A decomposition plot splits one energy into parts that add up to it. Its most informative places are often the zeros, because a sum can vanish when its parts die out or when they balance.

The example is a model chain at half filling, with alternating strong and weak hoppings $t_s$ and $t_w$. The black curve, $\Sigma^x_v$, is the shift of the valence edge due to bare exchange, measured from a Kohn–Sham edge with midgap at zero. Correlation is left out. The interaction is 4 eV on a site and halves with each site of distance, so it is 2 eV between neighbours.

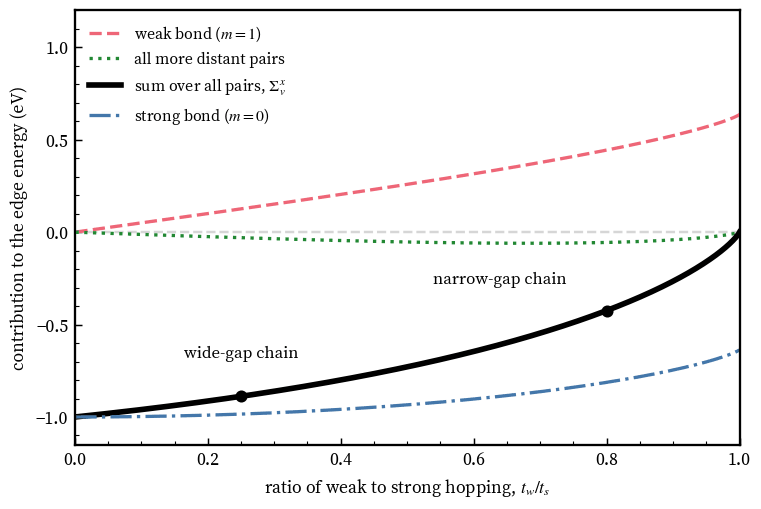

**1. Separate sign from size.** Each pair of sites contributes a product of three factors: the interaction, the bond order summed over all occupied states, and the relative sign of the edge orbital on the two sites. The bond order is positive on both kinds of nearest-neighbour bond. The edge orbital, however, keeps its sign across a strong bond and changes it across a weak one. Exchange therefore lowers the edge through the blue curve and raises it through the red.

With 2 eV between neighbours, the prefactor is exactly 1 eV. The distance of the blue or red curve from zero, in eV, is thus also the bond order, counted over both spins.

**2. Make the budget close.** At the wide-gap marker, blue gives about $-0.98$ eV, red $+0.13$ eV and green $-0.03$ eV. They add up to $-0.88$ eV, which agrees with the black point within reading accuracy.

Now move to the narrow-gap marker. Black rises by a little under 0.5 eV, but blue rises by only about 0.17 eV. Read the change in red: it supplies most of the rise, while green takes back a little. The exchange shift shrinks mainly because the weak bond gains bond order, and less because the strong bond loses it.

**3. Ask what kind of zero you have.** Follow black to the right-hand frame, then read blue and red there. Neither has died out. Their distances from zero match, and you can check your reading against $2/\pi$, the nearest-neighbour bond order of a uniform chain. The exchange is still at work on every bond, but its effects on this one orbital cancel.

Symmetry makes the cancellation exact. When the hoppings are equal, moving the valence-edge orbital by one site turns it into the conduction-edge orbital, so both must shift equally. Particle–hole symmetry requires their shifts to be opposite. Only zero satisfies both. Alternation removes the first condition, and a shift can exist.

**4. Look inside grouped curves.** Green reaches zero at both ends, for different reasons. On the left the chain consists of isolated dimers, and there is no bond order between more distant sites. On the right there is. Pairs three sites apart have an interaction of 0.5 eV and, in the uniform chain, a bond order of size $2/(3\pi)$. Each of the two kinds of such pair contributes

$$
\frac12\times0.5\ \text{eV}\times\frac{2}{3\pi}\approx0.053\ \text{eV}
$$

in size, with opposite signs. The grouped curve hides this balance; separate curves would show it.

**5. Read how the zero is approached.** Write $r=t_w/t_s$. The Kohn–Sham edge lies $t_s(1-r)$ below midgap, so at fixed $t_s$ it approaches midgap linearly. Compare the exchange shift with the same distance $1-r$:

- at $r=0.8$, $0.42/0.2\approx2.1$ eV;
- at $r=0.9$, $0.27/0.1\approx2.7$ eV.

The ratio grows, which is why black steepens towards the frame. The shift vanishes more slowly than the Kohn–Sham gap.

The cause lies in the occupied states near the edge. At a small wave-vector distance $q$ from it, alternation changes the relative phase of the two sites in a cell by an amount proportional to $(1-r)/q$, as long as $q$ is well above $1-r$. Adding these changes over $q$ gives a shift whose size varies as

$$
(1-r)\ln\frac{1}{1-r}
$$

close to $r=1$. The steepening alone would not single out a logarithm; the sum over states does. A weak alternation thus has a disproportionately large exchange effect, because it disturbs a balance between large terms most strongly in the states next to the gap.